Vibropendulous rectification of a hinged accelerometer

Conventions

A rigid proof mass m turns about a hinge fixed in the sensor case. The mass centre lies at distance l from the hinge, so the first moment is ml. The moment of inertia about the hinge is J, the hinge stiffness is K and the damping torque is −c θ̇ with c > 0.

Two unit vectors are fixed in the case, both normal to the hinge axis:
• p, the pendulum axis, points from the hinge to the mass centre at rest.
• i, the input axis, is normal to p.

The angle θ is positive when the mass centre moves towards +i. The case translates without rotating, with acceleration a(t) along a fixed line in the plane of i and p. This line makes the angle φ with i, measured towards p. The components are therefore a_i = a cos φ and a_p = a sin φ. The hinge axis is vertical, so the weight has no torque about it.

The sensor reports the indicated acceleration a_ind = −Kθ/(ml). Angle brackets ⟨ ⟩ denote the mean over one vibration period. The bias B is ⟨a_ind⟩ when ⟨a⟩ = 0. The ratio κ = ml/K has the unit s²/m. A is an amplitude of acceleration, not of displacement.

Problem 1. The torque on a tilted pendulum

Find the equation of motion of θ without assuming that θ is small. Show that the sensitive direction turns with the pendulum.

Solution

In the frame of the case each mass element feels the inertial force −a per unit mass. This uniform field has the potential energy

U = m a·r,

where r = l (p cos θ + i sin θ) is the position of the mass centre. Inserting the components of a gives

U = m l a (sin φ cos θ + cos φ sin θ) = m l a sin(φ + θ).

The torque is −dU/dθ = −m l a cos(φ + θ). Adding the hinge and the damping torque gives

J θ̈ + c θ̇ + K θ = −m l a cos(φ + θ).   (1)

The factor a cos(φ + θ) is the component of the case acceleration along n = i cos θ − p sin θ. This direction is normal to the pendulum at its momentary angle. At θ = 0 it is the input axis. A deflected pendulum also responds to acceleration along p, with weight −sin θ.

For a small steady acceleration along i, equation (1) gives θ = −κa to first order. Then a_ind = a, which confirms the scale and sign of the indicated acceleration.

Problem 2. The first-order swing

The case vibrates with a = A cos ωt. Find the steady response to first order in A.

Solution

To first order, cos(φ + θ) on the right of (1) becomes cos φ. Define

ω₀ = √(K/J),  Q = √(KJ)/c,  r = ω/ω₀.

Then Jω² = K r² and cω = K r/Q. With τ = ωt and primes for derivatives with respect to τ, division by K gives

r² θ₁″ + (r/Q) θ₁′ + θ₁ = −κA cos φ cos τ.

Because c > 0, free oscillations decay and the periodic solution remains:

θ₁ = −κA cos φ · [(1 − r²) cos τ + (r/Q) sin τ] / [(1 − r²)² + r²/Q²].   (2)

Substitution confirms it: the terms in sin τ cancel, and those in cos τ add up to the drive. In the quasi-static limit r → 0 at fixed Q, the result is θ₁ = −κ a cos φ. The pendulum then lags towards −i while the case accelerates towards +i.

Problem 3. From swing to bias

The mean of a is zero and so is the mean of θ₁. Show that a bias nevertheless appears at second order in A, and find it.

Solution

Take the mean of (1) over one period of the steady motion. Since θ and θ̇ return to their starting values, ⟨θ̈⟩ = ⟨θ̇⟩ = 0. What remains is

⟨a_ind⟩ = ⟨a cos(φ + θ)⟩.   (3)

No expansion has been used so far. Now expand the cosine:

a cos(φ + θ) = a cos φ − a θ sin φ + terms of third order in A.

The first term has zero mean. In the second, replacing θ by θ₁ changes the result at third order or higher. Hence, to order A²,

B = −sin φ ⟨a θ₁⟩.

In ⟨a θ₁⟩ the part of (2) in phase with a contributes through ⟨cos² τ⟩ = 1/2. The quadrature part drops out because ⟨cos τ sin τ⟩ = 0. This gives

B = (κA²/2) sin φ cos φ · g(r) = (ml/K) (A²/4) sin 2φ · g(r),   (4)

g(r) = (1 − r²) / [(1 − r²)² + r²/Q²].

For vibration far below resonance, r → 0 at fixed Q, the factor g tends to 1 and

B = (ml/K) A² sin(2φ)/4.   (5)

This is the vibropendulous rectification.

The sign for 0 < φ < π/2 can be followed through a cycle in the quasi-static limit. When the case accelerates towards +i and +p, the pendulum lags to negative θ. Its sensitive direction n leans towards +p and picks up a positive share of a_p. Half a period later a_p and θ have both changed sign, so the share −a_p sin θ is positive again. The two halves of the cycle add instead of cancelling.

Equation (4) also shows that the bias vanishes at r = 1 and changes sign above it, because the numerator of g does so. This holds to order A².

All three curves pass through zero at r = 1, whatever the damping. They show the factor g(r) of (4) against the frequency ratio r for Q = 1/2, Q = 2 and Q = 4. From Q = 2 to Q = 4, both the positive peak below resonance and the negative peak above it grow.

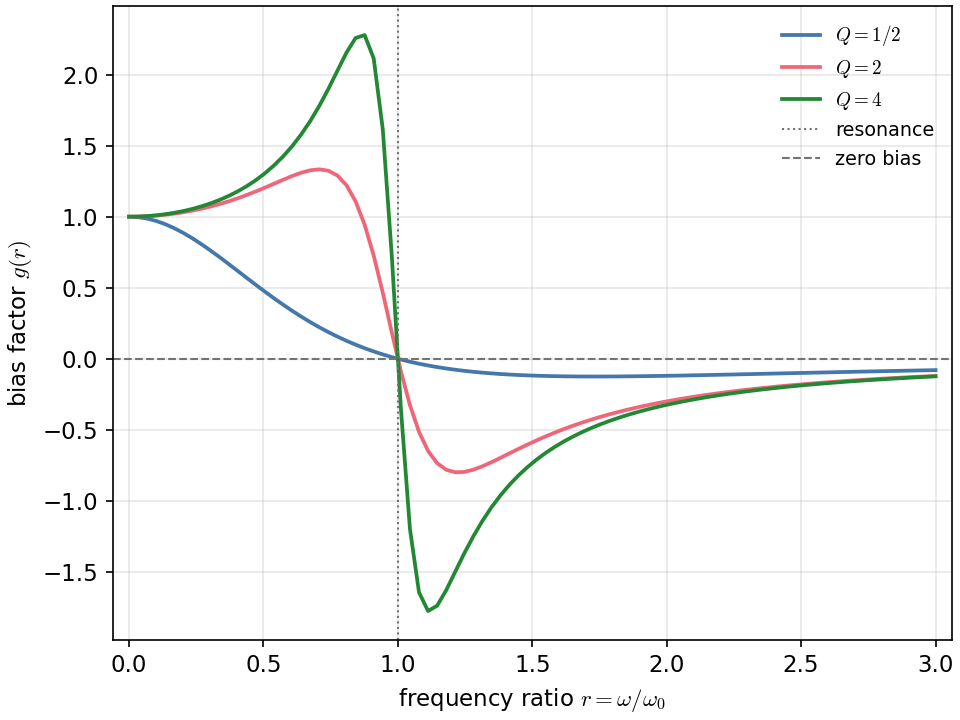

Problem 4. Which vibrations rectify

(a) For fixed A in the quasi-static limit, find the angle in 0 ≤ φ ≤ π/2 with the greatest bias, and the angles at which half of it remains.

(b) Let the two components have separate amplitudes and a phase difference: a_i = A_i cos ωt and a_p = A_p cos(ωt + ψ). Find the quasi-static bias.

Solution

(a) The derivative of sin 2φ is 2 cos 2φ, which vanishes at φ = π/4. The second derivative, −4 sin 2φ, is negative there. The greatest bias therefore occurs at 45° and equals κA²/4. Vibration purely along i or purely along p gives zero: in the first case there is no a_p to pick up, and in the second there is no first-order swing. Half the maximum requires sin 2φ = 1/2, so φ = π/12 or φ = 5π/12. Replacing φ by −φ reverses the sign of the bias.

(b) With separate components the right side of (1) is −ml (a_i cos θ − a_p sin θ). The averaging of Problem 3 gives B = −⟨a_p θ₁⟩, now with θ₁ = −κa_i. Thus

B = κ ⟨a_i a_p⟩ = (κ/2) A_i A_p cos ψ.   (6)

Setting A_i = A cos φ, A_p = A sin φ and ψ = 0 returns (5). For ψ = π/2 the quasi-static bias is zero, even though both axes vibrate. The bias measures the correlation of the two components, not the vibration power.

Problem 5. The hinge of a silicon cantilever

The hinge is now a silicon flexure of length L, width b and thickness t. Its length lies along p and along the crystal direction [100]; its thickness lies along i. Express K through the elastic constants. Relate the indicated acceleration to the strain seen by piezoresistors on the two faces.

The model rests on three premises. The flexure carries uniaxial stress along its length. It bends with uniform curvature θ/L. Its turning is lumped into a hinge at its middle, from which l is measured.

Solution

Let e₁ be the strain along [100] and e₂ the equal strains along the two transverse cubic axes. Zero transverse stress means

C₁₂ e₁ + (C₁₁ + C₁₂) e₂ = 0.

The axial stress is C₁₁ e₁ + 2C₁₂ e₂. Eliminating e₂ and dividing by e₁ gives Young's modulus

E = C₁₁ − 2C₁₂²/(C₁₁ + C₁₂).

With the compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018), E = 130 GPa.

The second moment of area is the integral of b z² from z = −t/2 to t/2, which is b t³/12. A curvature θ/L needs the bending moment E (b t³/12) θ/L, so

K = E b t³/(12 L).   (7)

Bending towards +i compresses the face on the +i side by tθ/(2L) and stretches the other face by the same amount. One piezoresistor sits on each face. The readout forms half the difference of their strains, +i face minus −i face. Axial strain common to both faces drops out, leaving

ε = −tθ/(2L) = S a_ind,  S = tκ/(2L) = 6ml/(E b t²).   (8)

For a linear gauge factor Γ, equal for both resistors, half the difference of their relative resistance changes is Γε. Since this signal is proportional to θ, it carries the bias B without change of form.

Problem 6. Bias of the piezoresistive cantilever

Take a model sensor with these assumed parameters:

• proof mass m = 10⁻⁶ kg
• arm l = 700 µm
• moment of inertia J = 6 × 10⁻¹³ kg m²
• flexure length L = 200 µm, width b = 100 µm, thickness t = 15 µm
• quality factor Q = 0.7
• gauge factor Γ = 100

The case vibrates at 50 Hz with A = 100 m/s² at the worst angle, φ = π/4. Find the bias and the offset of the resistance signal. Check the second-order result against the unexpanded quasi-static balance.

Solution

Stiffness. Equation (7) gives K = 1.83 × 10⁻⁵ N m, so κ = ml/K = 3.83 × 10⁻⁵ s²/m.

Frequency. The resonance lies at ω₀/(2π) = 879 Hz. The vibration therefore has r = 0.0569, and g(r) = 0.9966. The frequency factor lowers the quasi-static bias by 0.34 percent.

Swing. The quasi-static amplitude of θ₁ is κA cos φ = 0.00271 rad.

Bias. Equation (5) gives

B = κA²/4 = 95.7 mm/s².

With g(r) included, equation (4) gives 95.4 mm/s². The sensor reports this steady acceleration although the mean acceleration of its case is zero.

Signal offset. From (8), S = 1.44 × 10⁻⁶ s²/m. The mean of the half-difference strain is S B = 1.37 × 10⁻⁷, with B from (4). The mean resistance signal is Γ S B = 1.37 × 10⁻⁵.

Check. In the quasi-static limit (1) reads θ = −κ a cos(φ + θ). Solve this equation numerically, with its cosine intact, at eight equally spaced phases of the vibration, and average −θ/κ. The result is 95.71 mm/s², against 95.71 mm/s² from (5).

Problem 7. Bringing the bias down

The quasi-static bias of the same sensor must fall to 10 mm/s² under the same vibration. Compare two remedies: a thicker flexure, and a force-balance loop that adds the torque −K_s θ without delay. All other parameters stay fixed. What does each remedy cost in strain per unit of steady input acceleration?

Solution

By (5) the bias is inversely proportional to the total stiffness. The stiffness must therefore grow by the factor

N = B/B_limit = 9.57.

Thicker flexure. By (7), K grows as t³, so the new thickness is t N^(1/3) = 31.8 µm. By (8), S falls as 1/t², hence by the factor N^(2/3) = 4.51.

Force balance. The loop replaces K by K + K_s in (1). The indicated acceleration is now read from the total restoring torque, a_ind = −(K + K_s)θ/(ml), and the derivation of (5) goes through with K + K_s in place of K. The loop must supply K_s = (N − 1)K = 1.57 × 10⁻⁴ N m. The flexure keeps its thickness, so the strain per unit acceleration falls in proportion to θ, by the full factor N.

For equal bias, the thicker flexure thus keeps N^(1/3) = 2.12 times more strain signal than the loop. The reason is geometric: at a given angle, the surface strain of a flexure is proportional to its thickness.